## Reset noise in a differential displacement readout

**Problem.** A model automotive accelerometer operates at $T$ = 400 K. Its proof mass, the sense node, forms capacitances $C_{1,2}=C_0/(1\mp x/g)$ with two fixed plates, where $x$ is the displacement toward plate 1. Assume a gap $g$ = 2 µm, $C_0$ = 250 fF and a parasitic capacitance to ground $C_p$ = 1.5 pF.

With both plates grounded, a switch of assumed resistance $R$ = 100 kΩ grounds the node for an assumed $t_r$ = 2 µs. The switch opens, ideal sources step plate 1 to $+V$ and plate 2 to $-V$, with an assumed $V$ = 1.5 V, and the node voltage $v$ is read.

Take $x$ constant during a sample, $|x|\ll g$, a noiseless voltmeter drawing no charge, and a switch without charge injection or leakage. Find the rms displacement error per sample, then repeat for an assumed $R$ = 10 kΩ.

**Solution.**

**Student:** The node was grounded. Why should it hold any charge?

**Lecturer:** The switch carries a Johnson noise current $i_n$, with $\langle i_n(t)i_n(t')\rangle=(2k_BT/R)\,\delta(t-t')$. With total capacitance $C_t=C_1+C_2+C_p$, the node charge obeys

$$\dot Q=-\frac{Q}{RC_t}+i_n .$$

Multiply by $2Q$ and average. Half the delta function contributes, so $\langle Qi_n\rangle=k_BT/R$ and

$$\frac{d\langle Q^2\rangle}{dt}=-\frac{2}{RC_t}\left(\langle Q^2\rangle-k_BTC_t\right).$$

To first order in $x/g$, $C_t=2C_0+C_p$ = 2 pF, so $RC_t$ = 200 ns. The reset multiplies any initial departure from $k_BTC_t$ by $e^{-2t_r/RC_t}$ = 2.1 × 10⁻⁹. Taking it as complete, we have $\sigma_Q=\sqrt{k_BTC_t}$.

**Student:** But $R$ soars while the switch opens. That should change the noise.

**Lecturer:** The bracket is already zero, so it stays zero for any $R(t)$ at the same temperature. Once the switch is open, $Q$ is frozen.

**Student:** How does a charge pass for a displacement?

**Lecturer:** The step conserves it:

$$Q=C_1(v-V)+C_2(v+V)+C_pv,$$

$$v=\frac{Q+(C_1-C_2)V}{C_t}.$$

To first order, $C_1-C_2=2C_0x/g$. The inferred displacement $gC_tv/(2C_0V)$ therefore equals $x+gQ/(2C_0V)$, with rms error

$$\boxed{\sigma_x=\frac{g\sqrt{k_BTC_t}}{2C_0V}}$$

Insert the data:

- $\sigma_Q$ = √(1.38 × 10⁻²³ J/K × 400 K × 2 pF) = 1.05 × 10⁻¹⁶ C.
- $2C_0V/g$ = 2 × 250 fF × 1.5 V / 2 µm = 3.75 × 10⁻⁷ C/m.
- $\sigma_x$ = 1.05 × 10⁻¹⁶ C / (3.75 × 10⁻⁷ C/m) = **280 pm**.

**Student:** I still expect the smaller resistor to be quieter.

**Lecturer:** Its one-sided voltage noise density $4k_BTR$ is lower, but its noise bandwidth $1/(4RC_t)$ rises from 1.25 MHz to 12.5 MHz. The product is unchanged:

$$\langle v^2\rangle=\int_0^\infty\frac{4k_BTR\,df}{1+(2\pi fRC_t)^2}=\frac{k_BT}{C_t}.$$

The rms noise voltage is 52.5 µV for both switches, and the error remains 280 pm.

The plot below shows the rms noise voltage obtained by stopping this integral at a frequency $f_{\max}$, for both switches at $T$ = 400 K and $C_t$ = 2 pF. The 10 kΩ switch is indeed quieter at low frequencies, but it keeps gathering noise after the curve for 100 kΩ has flattened. Both curves level off at $\sqrt{k_BT/C_t}$ = 52.5 µV, and this full value is what opening the switch freezes on the node.

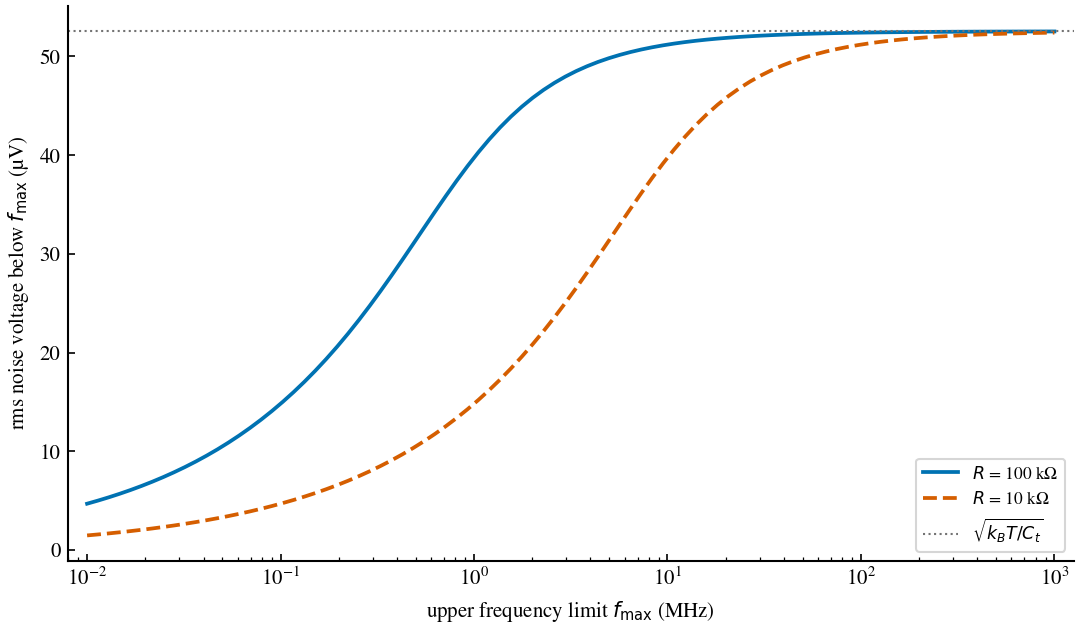

**Student:** Then I'll add capacitance to lower that voltage.

**Lecturer:** The noise voltage falls as $C_t^{-1/2}$, but the signal falls as $C_t^{-1}$. Doubling $C_t$ through $C_p$ raises the error to 396 pm.

**Student:** And if I also read the node between opening and stepping?

**Lecturer:** You get $v_0=Q/C_t$, and $v-v_0=(C_1-C_2)V/C_t$ contains no frozen charge. The boxed limit applies to a single reading after each complete reset.